Collector charging time at the Kirk limit: response to changes of design

A current-mode latch steers a fixed current I_C from one transistor of a pair to the other. Each collector is tied to the supply through a load resistor R_L, so its potential moves by the swing ΔV = R_L I_C, and the base–collector capacitance C_jc has to be charged through this swing. Take InP heterojunction bipolar transistors with a collector of thickness W = 150 nm and a swing of 0.3 V. Run them at the Kirk limit, the current at which the electrons crossing the collector cancel the field at its base edge.

One quantity is now changed: the thickness, the bias, the permittivity, the area, the electron velocity, the swing or the doping. Does the charging time rise or fall, and by how much? We derive the time, predict each response from it by reasoning, and then calculate the response.

Model and conventions

The collector is a uniform layer with permittivity ε and ionised donor density N. It extends from the base at x = 0 to the subcollector at x = W. The space-charge layers in the base and the subcollector are taken to have zero thickness, and the collector contains no holes. Electrons cross the depleted collector at a constant velocity v, so a current density of magnitude J carries an electron density J/(qv), where q is the elementary charge. The field is treated as quasi-static.

The current flows through the emitter area A_E without spreading, so I_C = J A_E. The base–collector junction has area A_C = r A_E with r ≥ 1. The part under the emitter and the part that carries no current are treated as two one-dimensional regions in parallel.

The total junction voltage U is the built-in voltage plus the applied reverse bias. The base is held at a fixed potential. Then U moves between a lower level V, reached when the transistor conducts, and an upper level V + ΔV, reached when it is off.

Field and Kirk current

Let F(x) be the electric field, counted positive when it drives electrons toward the subcollector. Gauss's law in the depleted layer reads

ε dF/dx = −(qN − J/v).  (1)

The solution whose integral across the layer equals U is

F(x) = U/W + (qN − J/v)(W/2 − x)/ε.  (2)

At zero current the field is weakest at the subcollector, where F(W) = (U − V_P)/W. Here

V_P = qNW²/(2ε)  (3)

is the punch-through voltage. If V_P ≤ V, the collector is fully depleted at zero current over the whole swing.

A current lowers the field at the base edge by JW/(2εv). The current density that brings F(0) to zero grows with U, so the lower level V sets the limit. Putting U = V and F(0) = 0 in (2) gives

J_K = qNv + 2εvV/W² = 2εv(V + V_P)/W².  (4)

The first form splits the Kirk current into two parts. The donor part, qNv, supplies the electrons that neutralise the donors. The field part, 2εvV/W², supplies the further electrons whose charge supports the voltage V. At J = J_K and U = V the field is F(x) = 2Vx/W², whatever the doping.

The charging time

The negative charge on the base side of the junction has magnitude εF(0) per unit area. Adding the two regions gives

Q = εA_C U/W + qNA_C W/2 − I_C W/(2v).  (5)

The coefficient of U is the capacitance C_jc = εA_C/W, which is independent of current as long as the layer stays depleted. The coefficient of −I_C is the collector transit delay τ_C = W/(2v). It describes the charge that accompanies a change of current, which is separate from the charge that accompanies a change of voltage. The charging time is defined by the latter:

τ = C_jc ΔV/I_C = R_L C_jc.  (6)

With I_C = J_K A_E from (4),

τ = r (W/(2v)) ΔV/(V + V_P),  for V_P ≤ V.  (7)

Call the collector matched when it is just fully depleted at zero current and voltage V, so that V_P = V. Its doping is N = 2εV/(qW²), the two parts of the Kirk current are equal, and

J_K = 4εvV/W²,  τ = r (W/(4v)) (ΔV/V).  (8)

For equal areas, τ = (W/(4v))(ΔV/V), independent of area and permittivity. A count of charge explains this. At the Kirk limit the electron density in a matched collector is 2N, and the electrons in the layer carry a total charge whose magnitude is four times C_jc V. The current delivers this charge once in every crossing time W/v. To deliver C_jc ΔV it needs a quarter of a crossing time, multiplied by ΔV/V.

If the base moves by ΔV in the opposite direction, as in the cross-coupled pair of the latch, and the lowest junction voltage is still V, the junction voltage changes by 2ΔV. The charge and the time then double. All times below refer to a fixed base.

The reference design

For InP we use the compiled static dielectric constant 12.34 at 300 K (Rakita 2019). We assume a lower level V = 1.2 V, a velocity v = 300 nm/ps and areas A_E = A_C = 1 µm². The results rest on these assumed parameters and are those of the model.

The matched doping is N₀ = 7.27 × 10¹⁶ cm⁻³ and the Kirk current density is 6.99 mA/µm². The capacitance is 0.728 fF and the load resistance is 42.9 Ω. The charging time is

τ₀ = 31.2 fs.

The transit delay is τ_C = 250 fs, and τ₀/τ_C = ΔV/(2V) = 0.125.

What is held fixed

A change has a definite effect once we say what happens to the doping. In a redoped design, N is adjusted after the change so that the collector is matched again, and (8) applies. At fixed doping, N stays at N₀, and (7) applies. In both cases the current is reset to the new Kirk limit and R_L to ΔV/I_C, unless stated otherwise.

Define the sensitivity to a quantity y as S_y = ∂ln τ/∂ln y, so that a small fractional change in y produces S_y times that fractional change in τ. For a redoped design, (8) gives

S_W = 1,  S_V = −1,  S_ε = 0.

At fixed doping, let p = V_P/(V + V_P) be the share of the donor part in the Kirk current. Differentiating (7), with V_P from (3), gives

S_W = 1 − 2p,  S_V = −(1 − p),  S_ε = p,  S_N = −p.  (9)

At the reference design p = 1/2, so these four sensitivities are 0, −1/2, +1/2 and −1/2. They apply to changes that keep V_P ≤ V: a thinner layer, a higher voltage, a larger permittivity or a lower doping. In both kinds of design the sensitivity is −1 to v and +1 to ΔV and to r. A prime will mark a changed value.

Change 1: a thinner collector

The thickness is reduced to 100 nm, a factor w = W′/W = 0.667.

Reasoning. The capacitance rises as 1/w, which lengthens the time, so the outcome depends on how much current is gained. In a redoped design both parts of the Kirk current rise as 1/w². The current outgrows the capacitance, and τ falls in proportion to w.

At fixed doping the field part rises as 1/w² and the donor part stays as it was. A reduction of W by one per cent then raises half of the current by two per cent and the total by one per cent, which is also the rise of the capacitance. The first-order effect vanishes, as S_W = 0 states, and we expect a much smaller gain.

If the current and the doping are both left unchanged, nothing offsets the larger capacitance, and τ rises as 1/w.

Calculation. Redoping to 1.64 × 10¹⁷ cm⁻³ gives J_K = 15.7 mA/µm² and τ = 20.8 fs, a fall of 33 per cent. At fixed doping V_P becomes w²V, and (7) gives

τ/τ₀ = 2w/(1 + w²) = 1 − (1 − w)²/(1 + w²).  (10)

The second form shows that the change is a decrease and is of second order in 1 − w. The time is 28.8 fs, a fall of 7.7 per cent. At unchanged current the transistor runs below its new Kirk limit and τ = 46.9 fs, a rise of 50 per cent. The sign of the response to thinning thus depends on whether the extra current is used.

How far must the collector be thinned before the charging time falls appreciably? The plot shows τ against the new thickness W′ under the three conditions, with V = 1.2 V, ΔV = 0.3 V, v = 300 nm/ps and equal areas held fixed. From their common value τ₀ at 150 nm, the redoped time falls at once in proportion to W′, the time at fixed doping starts flat and needs a substantial thinning to fall, and the time at fixed doping and current only rises.

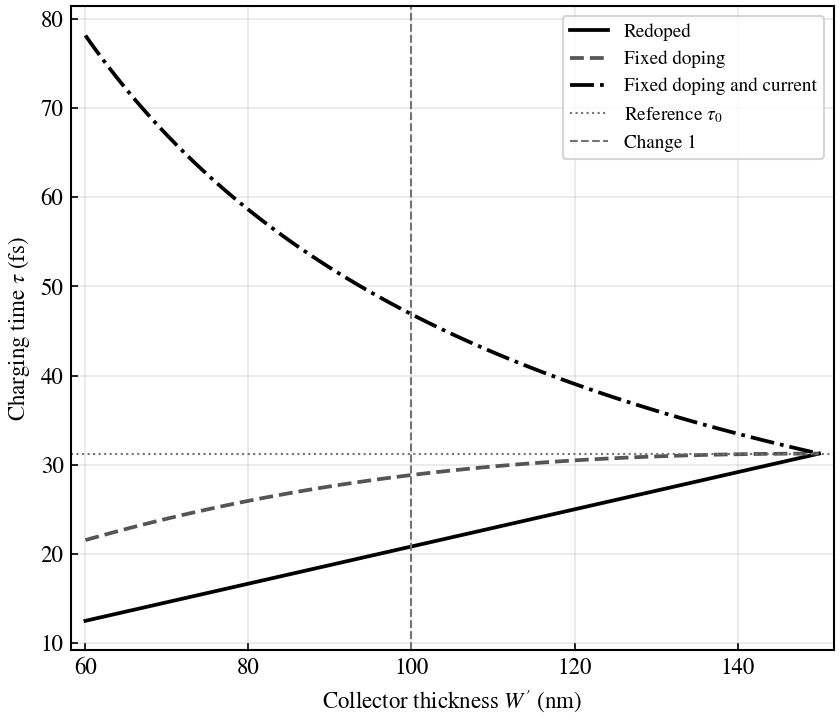

Change 2: a higher bias

The lower level is raised to 1.8 V, a factor u = V′/V = 1.50, at the same swing.

Reasoning. The layer is already fully depleted, so the capacitance does not change. A higher voltage supports more electron charge before the field at the base vanishes, so the current rises and τ falls. In a redoped design both parts of the current grow by u, and τ falls as 1/u. At fixed doping the donor part does not grow. The sensitivity −1/2 then suggests a ratio near 1/√u = 0.816.

Calculation. The redoped design has J_K = 10.5 mA/µm² and τ = 20.8 fs. At fixed doping V_P keeps its reference value, and

τ/τ₀ = 2/(1 + u) = 0.800,  (11)

so τ = 25 fs. Raising the bias without redoping gives a fall of 20 per cent, against 33 per cent with redoping.

Change 3: a larger permittivity

The collector is replaced by a model material whose permittivity is larger by an assumed factor k = 1.25, with the same electron velocity.

Reasoning. The capacitance rises by k. In a redoped design the donor density and both parts of the current also rise by k, and the time does not change. At fixed doping the field part rises by k while the donor part stays as it was. The current then lags behind the capacitance, and τ rises. The sensitivity +1/2 suggests a ratio near √k = 1.12.

Calculation. The capacitance becomes 0.911 fF. The redoped design carries 8.74 mA/µm², and τ remains 31.2 fs. At fixed doping V_P becomes V/k, and

τ/τ₀ = 2k/(1 + k) = 1.11,  (12)

so τ = 34.7 fs. The permittivity drops out of (8) because the matching condition ties N to ε.

Change 4: larger areas

First both areas are doubled. Then, starting again from the reference design, A_C is tripled at fixed A_E.

Reasoning. The Kirk limit fixes a current density, and (4) contains no area. Doubling both areas places two identical transistors in parallel, which doubles the charge and the current alike and leaves τ unchanged. Junction area outside the emitter adds capacitance and carries no current, so tripling A_C triples τ.

Calculation. With both areas doubled, I_C = 14.0 mA, C_jc = 1.46 fF and R_L = 21.5 Ω, and τ remains 31.2 fs. With A_C tripled, I_C stays at 6.99 mA while C_jc becomes 2.19 fF, and τ = 93.8 fs. The areas enter through their ratio r.

Change 5: slower electrons

The velocity is lowered to an assumed 240 nm/ps.

Reasoning. Neither the capacitance nor the matching condition contains v, so there is no need to redope. The electron charge in the layer at the Kirk limit is also unchanged. It now crosses more slowly, so the current falls in proportion to v and τ rises as 1/v. The transit delay rises by the same factor.

Calculation. The Kirk current density falls to 5.59 mA/µm², and τ = 39.1 fs, a rise of 25 per cent. The transit delay becomes 312 fs, and τ/τ_C remains 0.125. The former current would exceed the new Kirk limit by the factor 1.25, so the current has to be reduced for the field at the base to stay non-negative.

Change 6: a smaller swing

The swing is reduced to 0.2 V at fixed doping.

Reasoning. The charge to be moved falls in proportion to the swing. If the lower level V is kept, the Kirk current is unchanged and τ falls by the same factor. If the supply and the base potential are kept instead, it is the upper level V + ΔV that stays fixed. The smaller swing then lifts the lower level, which raises the Kirk current as in Change 2. The two effects act in the same direction, so τ falls more than in proportion to the swing.

Calculation. With the lower level fixed, τ = 20.8 fs. With the upper level fixed, the lower level becomes V′ = V + ΔV − ΔV′ = 1.3 V, and

τ/τ₀ = (ΔV′/ΔV) · 2V/(V + V′) = 0.640,  (13)

so τ = 20 fs. The smaller charge contributes the factor 0.667 and the larger current the factor 0.960.

Change 7: a different doping

The doping is set to N = nN₀, first with n = 0 and then with n = 2. The areas are equal, as in the reference design.

Reasoning. The donor part of the current is proportional to n and the field part is unchanged, so J_K changes by the factor (1 + n)/2. An undoped collector has the same capacitance and half the current, and τ doubles.

For n > 1 we have V_P = nV > V, which violates the premise of (7), and the two transistors of the pair must be treated separately. In the one that carries J_K, equation (2) gives F(x) = 2Vx/W² + (U − V)/W. This is non-negative over the whole swing, so the layer stays depleted and the time falls by the factor 2/(1 + n).

In the transistor that is off, the depleted region at U = V is thinner than W by the factor 1/√n. Its capacitance is larger by √n there, and by less at higher U. Since (1 + n)/2 exceeds √n for n > 1, the gain in current outweighs the gain in capacitance. The time for this transistor should also fall, though by less.

Calculation. For n = 0 the Kirk current density is 3.50 mA/µm² and τ = 62.5 fs. For n = 2 it is 10.5 mA/µm², and the conducting transistor has τ = 20.8 fs.

At zero current and U ≤ V_P, integrating (1) with zero field at the depletion edge gives a depleted width

d(U) = √(2εU/(qN)) = W √(U/V_P).

The condition U ≤ V_P holds over the whole swing if n ≥ 1 + ΔV/V, which is satisfied here. The width grows from 106 nm to 119 nm, and the charge moved is ΔQ = qNA_C[d(V + ΔV) − d(V)]. We extend definition (6) to this voltage-dependent capacitance by writing τ_off = ΔQ/I_C, with I_C the current steered by the pair. Then

τ_off/τ₀ = [2/(1 + n)] · 2√n/[1 + √(1 + ΔV/V)].  (14)

The first factor, 0.667, comes from the current. The second, 1.34, is the mean capacitance ΔQ/ΔV relative to the reference capacitance. Their product is 0.890, so τ_off = 27.8 fs. Matching therefore does not minimise the charging time. It selects the largest doping for which the capacitance keeps the value εA_C/W over the whole swing in both transistors.

The responses compared

In each row J is the current density of the conducting transistor. The last row gives the mean capacitance of the transistor that is off.

Change and condition | J (mA/µm²) | C_jc (fF) | τ/τ₀
Reference | 6.99 | 0.728 | 1
Thinner, redoped | 15.7 | 1.09 | 0.667
Thinner, fixed doping | 11.4 | 1.09 | 0.923
Thinner, fixed doping and current | 6.99 | 1.09 | 1.50
Higher bias, redoped | 10.5 | 0.728 | 0.667
Higher bias, fixed doping | 8.74 | 0.728 | 0.800
Larger permittivity, redoped | 8.74 | 0.911 | 1
Larger permittivity, fixed doping | 7.87 | 0.911 | 1.11
Both areas doubled | 6.99 | 1.46 | 1
Junction area tripled | 6.99 | 2.19 | 3
Slower electrons | 5.59 | 0.728 | 1.25
Smaller swing, lower level fixed | 6.99 | 0.728 | 0.667
Smaller swing, upper level fixed | 7.28 | 0.728 | 0.640
Undoped | 3.50 | 0.728 | 2
Doping doubled, conducting | 10.5 | 0.728 | 0.667
Doping doubled, off | 10.5 | 0.973 | 0.890

The cost in field and power

The redoped versions of Changes 1 and 2 give the same time because W and V enter τ in (8) through their ratio. At the Kirk limit the field at the subcollector is F_K = 2V/W. The power that the field delivers to the electrons, per unit emitter area, is P = J_K V. For a matched collector, (8) becomes

τ = rΔV/(2vF_K),  P = εvF_K².  (15)

Both changes raise F_K from 160 kV/cm to 240 kV/cm, and both raise P from 8.39 mW/µm² to 18.9 mW/µm². Eliminating F_K from (15) gives

τ = (rΔV/2) √(ε/(vP)).  (16)

At a given swing, area ratio, velocity and permittivity, halving the charging time of a matched collector at the Kirk limit requires four times the power density, whether it is done through the thickness or through the bias. If the power density is prescribed in place of V/W, the charging time is proportional to √ε, and the larger permittivity of Change 3 lengthens it by 12 per cent.